# Friedel oscillations around an interface charge in a silicon MOSFET: response to changed conditions

## Question

A point charge $Ze$ sits at the oxide–silicon interface, next to an inversion layer of sheet density $n$. The layer answers with a potential that oscillates in the distance $r$ from the charge. How do its wavelength and envelope respond when one condition is changed: the density, the temperature, the oxide permittivity, the depth of the charge in the oxide, or the number of occupied valleys?

## Result

**Conventions and premises.** SI units; $e>0$; electrons carry charge $-e$; $\varphi$ is the electrostatic potential in the plane of the gas.

- The gas is a sheet of zero thickness at the interface, with one parabolic, isotropic subband of mass $m$.
- The degeneracy is $g=2g_v$, with spin factor 2 and $g_v$ equivalent valleys; scattering between valleys is left out.
- Silicon and oxide fill the half-spaces on either side, with relative permittivities $\varepsilon_s$ and $\varepsilon_{ox}$. Their mean is $\kappa=(\varepsilon_s+\varepsilon_{ox})/2$.
- The response is linear, static and free of disorder, and is treated in the random-phase approximation.

Define

$$k_F=\sqrt{\frac{4\pi n}{g}},\qquad v_F=\frac{\hbar k_F}{m},\qquad q_s=\frac{C}{\kappa},\qquad C=\frac{g\,m\,e^2}{4\pi\varepsilon_0\hbar^2}.$$

For a charge at depth $d\ge 0$ in the oxide, the leading potential at large $r$ is

$$\boxed{\varphi(r)\simeq-\frac{Ze}{4\pi\varepsilon_0\kappa}\,\frac{q_s\,e^{-2k_Fd}}{(2k_F+q_s)^2}\,\frac{\sin 2k_Fr}{r^2}\,\frac{y}{\sinh y},\qquad y=\frac{2\pi k_BT\,r}{\hbar v_F}}$$

The limit is $r\to\infty$ at fixed $y$, $d$ and $n$, so that $T$ falls as $1/r$. At $T=0$ the last factor is 1.

For $Z=1$ and $d=0$ the envelope is $A=(B/r^2)\,y/\sinh y$. Inserting $q_s=C/\kappa$ gives the coefficient

$$B=\frac{e}{4\pi\varepsilon_0}\,\frac{C}{(2k_F\kappa+C)^2}.$$

The wavelength is $\pi/k_F$. All comparisons below concern this leading envelope, not the value of the sine at one point.

## Reference state

The model has $n=$ 2 × 10¹² cm$^{-2}$, $T=$ 1 K, $r=$ 100 nm, $Z=1$ and $d=0$. For silicon, $\varepsilon_s=$ 11.7 is the compiled room-temperature value (Ioffe Institute), which the model assumes at low temperature too. Further assumed parameters are $\varepsilon_{ox}=$ 3.9, $m=$ 0.19 $m_e$ and $g_v=$ 2. The numbers that follow are therefore results of the model.

| Quantity | Value |
|---|---|
| $2k_F$ | 0.501 nm$^{-1}$ |
| $q_s$ | 1.84 nm$^{-1}$ |
| wavelength $\pi/k_F$ | 12.5 nm |
| $y$ | 0.539 |
| coefficient $B$ | 0.0619 V nm$^2$ |
| envelope $A$ | 0.00590 mV |

Here $q_s>2k_F$.

## Predictions, first by reasoning and then by calculation

### 1. The gate doubles the density

**Reasoning.** A larger $n$ raises $k_F$, so the wavelength shrinks as $n^{-1/2}$. The coefficient falls, because $k_F$ stands in its denominator:

$$\frac{\partial\ln B}{\partial\ln n}=-\frac{2k_F}{2k_F+q_s}.$$

Since $q_s>2k_F$, this slope is weaker than $-1/2$. A second effect acts the other way: faster electrons have a smaller $y$, so thermal damping is relieved. Near $T=0$ there is no damping to relieve and the envelope must fall. At higher temperature it can rise.

**Calculation.** With $n'=2n$ and $y'=y/\sqrt2$,

$$\frac{A'}{A}=\left(\frac{2k_F\kappa+C}{2\sqrt2\,k_F\kappa+C}\right)^2\frac{\sinh y}{\sqrt2\,\sinh(y/\sqrt2)}.$$

The first factor is 0.844. At 1 K the full ratio is 0.864, a decrease. At 5 K it is 1.34, an increase.

The second factor grows steadily with $y$. Its logarithmic slope is $[\,y\coth y-y'\coth y'\,]/y$, which is positive because $x\coth x$ increases for $x>0$. Hence there is one temperature at which the sign changes. At the chosen distance it is 2.79 K.

Temperature is varied in the plot of $A'/A$ for a density doubled from 2 × 10¹² cm$^{-2}$, with $r=$ 100 nm, $d=0$ and the other parameters of the reference state held fixed. The ratio rises steadily and crosses 1 at 2.79 K: doubling the density weakens the oscillation below this temperature and strengthens it above.

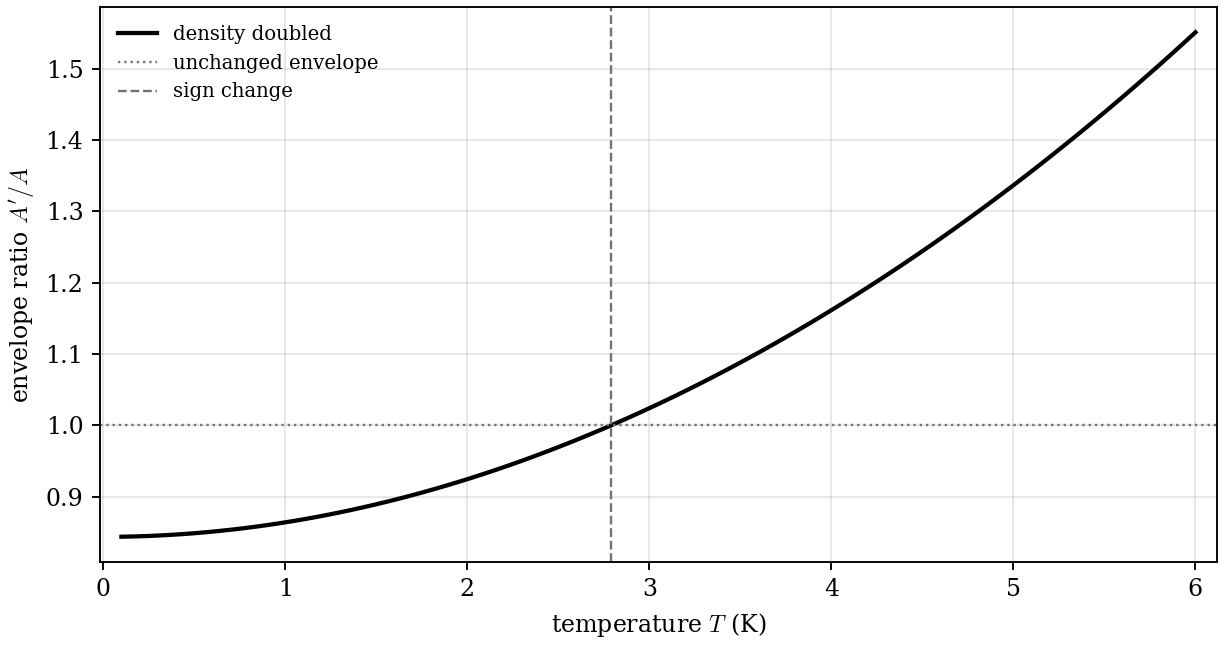

### 2. The temperature rises

**Reasoning.** At fixed density $k_F$ stays fixed, so the wavelength and the phase do not move. The envelope falls, because $y/\sinh y$ decreases with $y$. The loss is greater farther out, since $y$ is proportional to $r$.

**Calculation.** Raising $T$ from 1 K to 5 K takes $y$ from 0.539 to 2.69. The envelope is multiplied by

$$\frac{A'}{A}=\frac{y'\,\sinh y}{y\,\sinh y'},$$

which is 0.384.

### 3. The oxide is replaced by one of higher permittivity

**Reasoning.** The bare potential of the charge falls as $1/\kappa$. The gas, however, also screens less, because $q_s$ falls as $1/\kappa$. The form of $B$ with $C$ settles the balance: $\kappa$ stands in the denominator alone, so the envelope falls. Its slope is

$$\frac{\partial\ln B}{\partial\ln\kappa}=-\frac{4k_F}{2k_F+q_s}.$$

This is weaker than $-1$ as long as $q_s>2k_F$. The loss is then smaller than the factor $1/\kappa$ alone would suggest. Wavelength and thermal damping stay as they were.

**Calculation.** With an assumed $\varepsilon_{ox}'=$ 20, $\kappa$ rises from 7.80 to 15.8, and $q_s$ drops to 0.906 nm$^{-1}$, still above $2k_F$. The envelope is multiplied by 0.671, whereas $\kappa/\kappa'$ is 0.492.

### 4. The charge lies deeper in the oxide

**Reasoning.** The oscillation comes from the Fourier component at $q=2k_F$. A component of wavenumber $q$ decays as $e^{-qd}$ across the oxide, so the envelope falls by $e^{-2k_Fd}$. Wavelength, phase and thermal damping are unchanged. The length that sets the scale is $1/(2k_F)$, here 1.99 nm, and not the distance $r$.

**Calculation.** For $d=$ 2 nm the factor is 0.367.

### 5. All electrons occupy one valley

**Reasoning.** As a change within the model, let $g_v$ go from 2 to 1 at fixed density. Then $k_F$ grows by $\sqrt2$ and the wavelength shrinks. The density of states, and with it $C$ and $q_s$, is halved. Since even the halved $q_s$ exceeds the reference $2k_F$, weaker screening by itself raises the coefficient: at fixed $k_F$, $q_s/(2k_F+q_s)^2$ has its maximum at $q_s=2k_F$ and falls beyond it. The larger $k_F$ lowers it. Directions alone do not fix the sign. With $x=2k_F/q_s$ in the reference state,

$$\frac{B'}{B}=\frac12\left(\frac{1+x}{\sqrt2\,x+\tfrac12}\right)^2>1\quad\Longleftrightarrow\quad x<1-\frac1{\sqrt2}.$$

**Calculation.** The model has $x=$ 0.272, below the threshold 0.293. The coefficient therefore rises, by the factor 1.03. The velocity also grows by $\sqrt2$, which relieves thermal damping, and at 1 K the envelope is multiplied by 1.06.

### Summary

Ratios are taken to the reference state; the last column holds at $r=$ 100 nm. It uses $T=$ 1 K except where the temperature itself is changed.

| Change | Wavelength | Coefficient with depth factor | Envelope |
|---|---|---|---|
| density doubled | 0.707 | 0.844 | 0.864 |
| temperature raised to 5 K | 1 | 1 | 0.384 |
| higher oxide permittivity | 1 | 0.671 | 0.671 |
| charge at depth 2 nm | 1 | 0.367 | 0.367 |
| one valley | 0.707 | 1.03 | 1.06 |

## Proof

### Screened potential

Let $\Pi(q)$ be the static polarizability per unit area. A potential $\varphi$ gives an electron the energy $-e\varphi$, so the density changes by $\delta n=e\Pi\varphi$ and the induced charge is $-e^2\Pi\varphi$.

A sheet charge $\sigma(q)$ at the interface has a potential that decays as $e^{-q|z|}$ on both sides. Gauss's law then gives $\varphi=\sigma/(2\varepsilon_0\kappa q)$ in the plane. By Green's reciprocity, a point charge at depth $d$ produces $Ze\,e^{-qd}/(2\varepsilon_0\kappa q)$ there. Adding the induced charge and solving for $\varphi$,

$$\varphi(q)=\frac{Ze}{2\varepsilon_0\kappa}\,\frac{e^{-qd}}{q+q_sF(q)},\qquad F=\frac{\Pi}{D},\qquad D=\frac{gm}{2\pi\hbar^2},$$

because $e^2D/(2\varepsilon_0\kappa)=q_s$.

### Polarizability and its kink

At $T=0$ perturbation theory gives, as a principal value over the Fermi disk,

$$\Pi(q)=\frac{4gm}{\hbar^2}\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,\frac{1}{q^2+2kq\cos\theta}.$$

The angular integral is $2\pi/(q\sqrt{q^2-4k^2})$ for $q>2k$. Adding a small imaginary part to $q^2$ continues it to $q<2k$, where the root makes it imaginary; the principal value, its real part, is 0. The integral over $k$ therefore ends at the smaller of $k_F$ and $q/2$:

$$F(q)=\begin{cases}1,&q\le2k_F\\[2pt]1-\sqrt{1-(2k_F/q)^2},&q>2k_F.\end{cases}$$

Put $q=2k_F+u$ with small $u>0$. Then $1-F\simeq\sqrt{u/k_F}$, and

$$\frac1{q+q_sF}-\frac1{q+q_s}=\frac{q_s}{(2k_F+q_s)^2}\sqrt{\frac{u}{k_F}}+\frac{q_s^2}{(2k_F+q_s)^3}\,\frac{u}{k_F}+O(u^{3/2}).$$

### Large distance

The inverse transform is

$$\varphi(r)=\frac{Ze}{4\pi\varepsilon_0\kappa}\int_0^\infty\frac{q\,J_0(qr)\,e^{-qd}}{q+q_sF(q)}\,dq,$$

with $d\to0^+$ for a charge at the interface. Split off the part with $F=1$. Its expansion at small $q$ is

$$\frac{e^{-qd}}{q+q_s}=\frac1{q_s}-\frac{1+q_sd}{q_s^2}\,q+\dots$$

For $\eta\to0^+$ the integral $\int_0^\infty q^2J_0(qr)e^{-\eta q}dq=(2\eta^2-r^2)/(\eta^2+r^2)^{5/2}$ tends to $-1/r^3$, while the constant term contributes nothing at $r>0$. This part thus leaves a tail $Ze(1+q_sd)/(4\pi\varepsilon_0\kappa q_s^2r^3)$, one power of $r$ below the oscillation.

The remainder starts at $q=2k_F$, and its endpoint governs large $r$. There $J_0(qr)\simeq\sqrt{2/(\pi qr)}\cos(qr-\pi/4)$. The endpoint integral is the limit $\eta\to0^+$ of

$$\int_0^\infty\sqrt u\,e^{-(\eta-ir)u}du=\frac{\Gamma(3/2)}{(\eta-ir)^{3/2}}\;\to\;\frac{\sqrt\pi}{2}\,r^{-3/2}e^{3i\pi/4}.$$

The phases add to $2k_Fr+\pi/2$, whose cosine is $-\sin2k_Fr$. The other factors multiply to

$$\frac{2k_F}{\sqrt{k_F}}\cdot\frac1{\sqrt{\pi k_Fr}}\cdot\frac{\sqrt\pi}{2}\,r^{-3/2}=\frac1{r^2}.$$

With $e^{-qd}$ taken at $q=2k_F$, this is the stated result at $T=0$.

The term linear in $u$ gives the next oscillation. By $\Gamma(2)/\Gamma(3/2)=2/\sqrt\pi$, its envelope relative to the leading one is

$$\frac{2}{\sqrt\pi}\,\frac{q_s}{2k_F+q_s}\,\frac1{\sqrt{k_Fr}},$$

which is 0.177 in the reference state at $T=0$. The ratios above belong to the leading term; this expression vanishes as $r\to\infty$.

### Temperature

The Fermi function is a weighted sum of steps, $f(\epsilon)=\int dE\,(-\partial f/\partial E)\,\Theta(E-\epsilon)$. Since $\Pi$ is linear in the occupation, it is the same average of its zero-temperature forms with Fermi energy $E$.

At fixed $y$ and $r\to\infty$, $k_BT$ tends to zero relative to the Fermi energy. The departure of $F$ from 1 near $2k_F$ is then small, and its first order yields the leading oscillation. Each $E$ contributes $-\sin(2k_Er)$ with $k_E\simeq k_F+(E-\mu)/(\hbar v_F)$. At fixed density $\mu$ differs from the Fermi energy $E_F$ by $k_BT\ln(1-e^{-E_F/k_BT})$, which vanishes faster than any power of $T$ and leaves the phase unshifted.

The weight is even in $E-\mu$, so the sine keeps its phase and acquires the factor

$$\int_{-\infty}^{\infty}\frac{\cos(az)}{4\cosh^2(z/2)}\,dz=\frac{\pi a}{\sinh\pi a},\qquad a=\frac{2k_BT\,r}{\hbar v_F}.$$

With $y=\pi a$ this is $y/\sinh y$, which completes the proof.